\section*{Solution key: isotropic equivalent of a uniaxial substrate}

\subsection*{Question and conventions}

A planar line runs on a semi-insulating wafer. The wafer is a model solid of the 4H silicon carbide kind, with its crystal axis normal to the surface. Replace it by an isotropic layer that leaves the line capacitance unchanged. Derive the replacement by two different methods, state what each method assumes, and apply the result to the impedance and the substrate loss of the line.

The coordinate $x$ runs across the line, $y$ along it and $z$ upward along the crystal axis. The substrate fills $-h<z<0$, a grounded metal plane lies at $z=-h$, and air fills $z>0$. The strips are perfect conductors of zero thickness in the plane $z=0$. Strip $i$ has the potential $V_i$. All permittivities $\epsilon_x,\epsilon_z$ are relative, and capacitance and inductance are per unit length.

In the quasi-static description the transverse electric field is $\mathbf E=-\nabla\phi(x,z)$. In the substrate the displacement field has the components
\begin{equation}
D_x=-\epsilon_0\epsilon_x\,\partial_x\phi,\qquad
D_z=-\epsilon_0\epsilon_z\,\partial_z\phi .
\label{eq:D}
\end{equation}
The substrate holds no free charge, so $\nabla\cdot\mathbf D=0$ gives
\begin{equation}
\epsilon_x\,\partial_x^2\phi+\epsilon_z\,\partial_z^2\phi=0,\qquad -h<z<0 .
\label{eq:aniso}
\end{equation}
The constants $\epsilon_x$ and $\epsilon_z$ are real and positive until the part on loss. The result to be derived is
\begin{equation}
\boxed{\;\epsilon_{\rm eq}=\sqrt{\epsilon_x\epsilon_z},\qquad
h_{\rm eq}=h\sqrt{\epsilon_x/\epsilon_z}\;}
\label{eq:result}
\end{equation}

\subsection*{(a) First derivation: stretching the substrate [8 marks]}

\textbf{Step 1: the differential equation.} Leave the air as it is. In the substrate introduce the new height $s=\kappa z$ with a constant $\kappa>0$, and write the same potential as a function of the new coordinates:
\begin{equation}
\Phi(x,s)=\phi(x,s/\kappa),\qquad \partial_z\phi=\kappa\,\partial_s\Phi .
\end{equation}
Equation \eqref{eq:aniso} becomes
\begin{equation}
\epsilon_x\,\partial_x^2\Phi+\epsilon_z\kappa^2\,\partial_s^2\Phi=0 .
\end{equation}
The two coefficients are equal if
\begin{equation}
\kappa=\sqrt{\epsilon_x/\epsilon_z}.
\label{eq:kappa}
\end{equation}
With this choice $\Phi$ obeys Laplace's equation, as the potential in a homogeneous isotropic layer does.

\textbf{Step 2: the conductors.} The ground plane moves from $z=-h$ to $s=-\kappa h$. The new layer therefore has the thickness $h_{\rm eq}=\kappa h$. The plane $z=0$ maps to $s=0$, and $x$ is unchanged. The strips thus keep their widths, gaps and potentials, and the potential stays continuous across the surface.

\textbf{Step 3: the flux through the surface.} Just below the surface the normal displacement is
\begin{equation}
D_z(x,0^-)=-\epsilon_0\epsilon_z\,\partial_z\phi
=-\epsilon_0\,\epsilon_z\kappa\,\partial_s\Phi .
\end{equation}
An isotropic layer of permittivity $\epsilon_{\rm eq}$ with the potential $\Phi$ has the normal displacement $-\epsilon_0\epsilon_{\rm eq}\,\partial_s\Phi$. The two agree at every $x$ if
\begin{equation}
\epsilon_{\rm eq}=\epsilon_z\kappa=\sqrt{\epsilon_x\epsilon_z}.
\end{equation}
The condition that $D_z$ is continuous in the gaps between the strips then carries over to the new problem.

\textbf{Step 4: the charge.} The surface charge density on the strips is the jump of the normal displacement:
\begin{equation}
\rho(x)=D_z(x,0^+)-D_z(x,0^-).
\end{equation}
The first term is untouched because the air is untouched. The second is preserved by Step 3. Every strip therefore carries the same charge, with the same distribution, in both problems.

\textbf{Step 5: uniqueness.} It remains to show that the mapped potential is the potential of the isotropic line. Let $\psi$ be the difference of two finite-energy solutions of the isotropic problem with the same strip potentials. It vanishes on all conductors. Multiply $\nabla\cdot(\epsilon\nabla\psi)=0$ by $\psi$ and integrate by parts. With vanishing boundary terms at large distance,
\begin{equation}
\int\epsilon\,|\nabla\psi|^2\,dA=0 .
\end{equation}
Since $\epsilon>0$, $\psi$ is constant, and its value on the conductors makes it zero. The mapped potential is thus the solution. Equal potentials and equal charges give equal capacitances, which proves \eqref{eq:result}.

\textbf{Check by energy.} The area element in the substrate is $dx\,dz=dx\,ds/\kappa$. Hence
\begin{equation}
\int(\epsilon_x\phi_x^2+\epsilon_z\phi_z^2)\,dx\,dz
=\frac{\epsilon_x}{\kappa}\int(\Phi_x^2+\Phi_s^2)\,dx\,ds ,
\label{eq:energy}
\end{equation}
where subscripts on the potentials denote derivatives. The factor is $\epsilon_x/\kappa=\sqrt{\epsilon_x\epsilon_z}$, the same permittivity as in Step 3.

\subsection*{(b) Second derivation: response to a surface charge wave [9 marks]}

This derivation keeps the true height $z$. It finds how the layered structure responds to a charge of wave number $k$, and compares that response with the response of an isotropic layer.

\textbf{Step 1: the transformed equation.} The Fourier convention is
\begin{equation}
\tilde f(k)=\int_{-\infty}^{\infty}f(x)\,e^{-ikx}\,dx .
\end{equation}
Equation \eqref{eq:aniso} turns into an ordinary differential equation for each $k$:
\begin{equation}
\epsilon_z\,\frac{d^2\tilde\phi}{dz^2}=\epsilon_x k^2\,\tilde\phi .
\end{equation}
Its solutions vary as $e^{\pm\gamma z}$ with
\begin{equation}
\gamma=|k|\sqrt{\epsilon_x/\epsilon_z}.
\end{equation}

\textbf{Step 2: the potentials.} Let $\tilde\phi_0(k)$ be the transformed potential at $z=0$. The solution that vanishes on the ground plane is
\begin{equation}
\tilde\phi(k,z)=\tilde\phi_0\,
\frac{\sinh[\gamma(z+h)]}{\sinh(\gamma h)},\qquad -h<z<0 .
\end{equation}
In the air the bounded solution is $\tilde\phi_0e^{-|k|z}$.

\textbf{Step 3: charge per potential.} The jump of the normal displacement at $z=0$ is
\begin{equation}
\tilde\rho=\epsilon_0|k|\tilde\phi_0
+\epsilon_0\epsilon_z\gamma\coth(\gamma h)\,\tilde\phi_0 .
\end{equation}
With $\epsilon_z\gamma=|k|\sqrt{\epsilon_x\epsilon_z}$ this reads $\tilde\rho=K(k)\,\tilde\phi_0$, where
\begin{equation}
K(k)=\epsilon_0|k|\left[1+\sqrt{\epsilon_x\epsilon_z}\,
\coth\!\left(|k|h\sqrt{\epsilon_x/\epsilon_z}\right)\right].
\label{eq:K}
\end{equation}

\textbf{Step 4: comparison with an isotropic layer.} For a layer of permittivity $\epsilon_i$ and thickness $h_i$, the same formula gives
\begin{equation}
K_i(k)=\epsilon_0|k|\left[1+\epsilon_i\coth(|k|h_i)\right].
\label{eq:Ki}
\end{equation}
Demand $K_i(k)=K(k)$ for every $k\neq0$. As $|k|\to\infty$ both hyperbolic cotangents tend to 1, so $\epsilon_i=\sqrt{\epsilon_x\epsilon_z}$. The cotangents must then agree at each finite $k$. Since $\coth$ decreases strictly for positive argument, their arguments agree, so $h_i=h\sqrt{\epsilon_x/\epsilon_z}$. Conversely, these two values make \eqref{eq:Ki} identical to \eqref{eq:K}. The pair in \eqref{eq:result} is therefore the one pair of isotropic parameters that matches the response at all wave numbers.

Step 4 is illustrated by the ratio $K_i/K$ as a function of $kh$, plotted for three isotropic layers with the assumed permittivities $\epsilon_x=9.5$ and $\epsilon_z=10$ held fixed. The pair in \eqref{eq:result} keeps the ratio at 1 throughout. At the true thickness $h$, a layer of permittivity $\epsilon_z$ approaches the correct response only at small $kh$, and one of permittivity $\epsilon_{\rm eq}$ only at large $kh$.

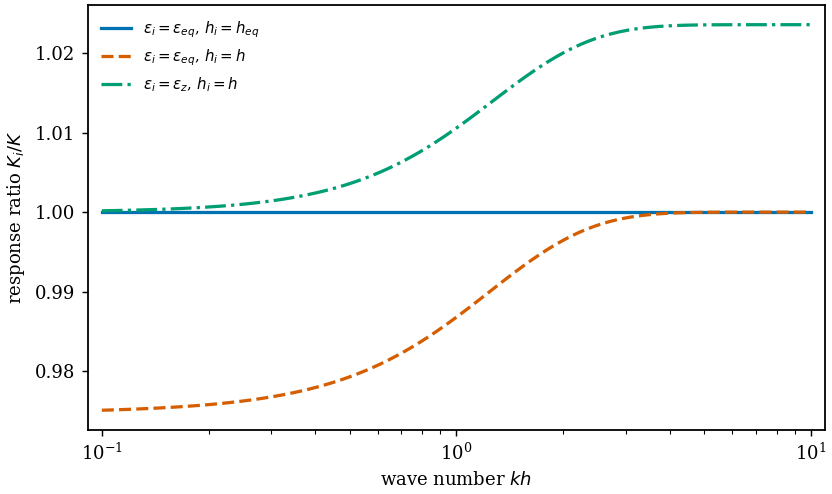

\textbf{Step 5: from the response to the capacitance.} The potential at the surface is the charge density convolved with
\begin{equation}
g(x)=\frac{1}{\pi}\int_0^\infty\frac{\cos kx}{K(k)}\,dk .
\end{equation}
The charge on the strips follows from
\begin{equation}
\int_{\rm strips}g(x-x')\rho(x')\,dx'=V_i
\quad\text{for $x$ on strip $i$}.
\label{eq:integral}
\end{equation}
Suppose two charge densities of finite energy solve \eqref{eq:integral} for the same $V_i$. Their difference $\rho_d$ produces zero potential on the strips. Multiplying that potential by $\rho_d$, integrating over the strips and using Parseval's theorem gives
\begin{equation}
0=\frac{1}{2\pi}\int_{-\infty}^{\infty}
\frac{|\tilde\rho_d(k)|^2}{K(k)}\,dk .
\end{equation}
Because $K>0$, the difference is zero and the charge is unique. Two substrates with the same $K$ have the same $g$, hence the same charge for given potentials and the same capacitance. This completes the second proof.

\textbf{Numerical check.} Take assumed permittivities $\epsilon_x=9.5$ and $\epsilon_z=10$, and the wave number $kh=1.3$. With $\zeta=z/h$ and $p=\epsilon_z\,d\tilde\phi/d\zeta$, the equation of Step 1 becomes
\begin{equation}
\frac{d}{d\zeta}\begin{pmatrix}\tilde\phi\\p\end{pmatrix}
=\begin{pmatrix}0&1/\epsilon_z\\ \epsilon_x(kh)^2&0\end{pmatrix}
\begin{pmatrix}\tilde\phi\\p\end{pmatrix}.
\end{equation}
The exponential of this matrix carries the pair from the ground plane to the surface. Starting from $\tilde\phi=0$, it gives $p/\tilde\phi=14.854$ at the surface. The closed form $\epsilon_{\rm eq}\,kh\coth(kh_{\rm eq})$ gives $14.854$.

\subsection*{(c) What each route assumes [5 marks]}

\textbf{Common premises.} Both routes take a quasi-static potential that does not vary along $y$, a homogeneous substrate without free charge, and a crystal axis along $z$. The last premise removes the mixed derivative $\partial_x\partial_z\phi$ from \eqref{eq:aniso}. Both routes equate electric quantities. Neither changes the magnetic problem, which is treated in (d).

\textbf{The stretching route} assumes real, positive permittivities, because $s$ is a real height and the uniqueness proof needs $\epsilon>0$. It requires the substrate to be a layer between the planes $z=-h$ and $z=0$. It makes no use of the contents of the region $z>0$ beyond the fact that they stay the same. The proof therefore also covers strips of finite thickness that stand on the surface, and isotropic dielectric layers of positive permittivity above them.

\textbf{The Fourier route} assumes that all layers are uniform in $x$, that the charge lies in the plane $z=0$, and that its density has a Fourier transform with finite energy. It uses air above the strips to obtain the first term of $K$. In return it shows that no second isotropic pair matches all wave numbers. Its solution of the differential equation also remains valid for complex permittivities, which part (e) uses.

\textbf{Independence.} The first route transforms the boundary-value problem without solving it. The second solves the problem for each wave number without transforming the height. They share the field equation and the definition of surface charge, but neither uses the other's result.

\subsection*{(d) Model values and the line impedance [5 marks]}

For $h=100~\mu\mathrm{m}$ and the assumed permittivities above, \eqref{eq:result} gives
\begin{equation}
\epsilon_{\rm eq}=9.747,\qquad
h_{\rm eq}=97.47~\mu\mathrm{m}.
\end{equation}
These are values of the model wafer. Two combinations serve as a check:
\begin{equation}
\frac{\epsilon_{\rm eq}}{h_{\rm eq}}=\frac{\epsilon_z}{h},\qquad
\epsilon_{\rm eq}h_{\rm eq}=\epsilon_xh .
\label{eq:pair}
\end{equation}
The first preserves the capacitance per area for a uniform vertical field. The second preserves the flux that a uniform lateral field drives through the layer.

The inductance $L$ belongs to the true geometry. Let the permeability be $\mu_0$ everywhere, and let $C_a(h)$ be the capacitance with the substrate replaced by air at its true thickness. The air-filled line carries a wave of speed $c$, so $LC_a(h)=1/c^2$. The dielectric does not alter $L$. With $C$ the capacitance on the substrate,
\begin{equation}
Z=\sqrt{\frac{L}{C}}=\frac{1}{c\sqrt{C\,C_a(h)}},\qquad
\epsilon_{\rm eff}=\frac{C}{C_a(h)} .
\label{eq:Z}
\end{equation}
The equivalent thickness enters $C$, while $C_a$ keeps the thickness $h$.

A wide strip shows what follows from confusing the two. Let its width be $w=2000~\mu\mathrm{m}$, and omit the fringing field as a premise of this example. Then
\begin{equation}
C=\frac{\epsilon_0\epsilon_{\rm eq}w}{h_{\rm eq}}
=\frac{\epsilon_0\epsilon_zw}{h},\qquad
L=\frac{\mu_0h}{w},\qquad
Z=\sqrt{\frac{\mu_0}{\epsilon_0\epsilon_z}}\,\frac{h}{w}.
\end{equation}
The result is $Z=5.957~\Omega$. If $h_{\rm eq}$ is also put into the inductance, the impedance is multiplied by
\begin{equation}
\sqrt{h_{\rm eq}/h}=(\epsilon_x/\epsilon_z)^{1/4}.
\end{equation}
For the model wafer this gives $5.881~\Omega$, which is too low by $1.27$ per cent.

\subsection*{(e) Substrate loss [6 marks]}

Use the time factor $e^{j\omega t}$ and include conduction in the complex permittivities
\begin{equation}
\epsilon_x(1-j\tan\delta_x)=|\hat\epsilon_x|e^{-j\delta_x},\qquad
\epsilon_z(1-j\tan\delta_z)=|\hat\epsilon_z|e^{-j\delta_z},
\end{equation}
with $0\le\delta_x,\delta_z<\pi/2$. The steps up to \eqref{eq:K} hold with these values if the square root in $\gamma$ has a positive real part. Hence
\begin{align}
\hat\epsilon_{\rm eq}&=\sqrt{|\hat\epsilon_x||\hat\epsilon_z|}\;
e^{-j(\delta_x+\delta_z)/2},\\
\hat h_{\rm eq}&=h\sqrt{|\hat\epsilon_x|/|\hat\epsilon_z|}\;
e^{\,j(\delta_z-\delta_x)/2}.
\end{align}
The equivalent loss angle is the mean of the two loss angles. The equivalent thickness is real if and only if $\delta_x=\delta_z$. For unequal loss angles no isotropic layer of real thickness matches $K$ at all wave numbers: the limit $|k|\to\infty$ fixes $\hat\epsilon_{\rm eq}$, and the limit $k\to0$ then fixes $\hat h_{\rm eq}$ through the first relation in \eqref{eq:pair}.

The thickness drops out for coplanar strips on a substrate that fills $z<0$, with no ground plane and zero total charge. Then $K=\epsilon_0|k|(1+\hat\epsilon_{\rm eq})$, and with air in place of the substrate $K=2\epsilon_0|k|$. The ratio is the same at every $k$, so the shunt admittance per length is
\begin{equation}
G+j\omega C=j\omega C_a\,\frac{1+\hat\epsilon_{\rm eq}}{2}.
\end{equation}
Write $\hat\epsilon_{\rm eq}=\epsilon'-j\epsilon''$. Separation of the real and imaginary parts gives
\begin{equation}
\frac{G}{\omega C}=\frac{\epsilon''}{1+\epsilon'} .
\end{equation}
For $\epsilon''>0$ this is smaller than the substrate loss tangent $\epsilon''/\epsilon'$, because the air adds to the capacitance and not to the conductance.

Take the magnetic field of the substrate currents as zero, so that $LC_a=1/c^2$ still holds. With perfect conductors the propagation constant is $\sqrt{j\omega L(G+j\omega C)}$, and its real part is the attenuation constant
\begin{equation}
\alpha=-\frac{\omega}{c}\,
\operatorname{Im}\sqrt{\frac{1+\hat\epsilon_{\rm eq}}{2}} .
\end{equation}
For assumed loss tangents $\tan\delta_x=0.002$ and $\tan\delta_z=0.004$, the line has $G/(\omega C)=0.00272$. At $30$~GHz the attenuation is $1.98~\mathrm{Np/m}$, or $17.2~\mathrm{dB/m}$.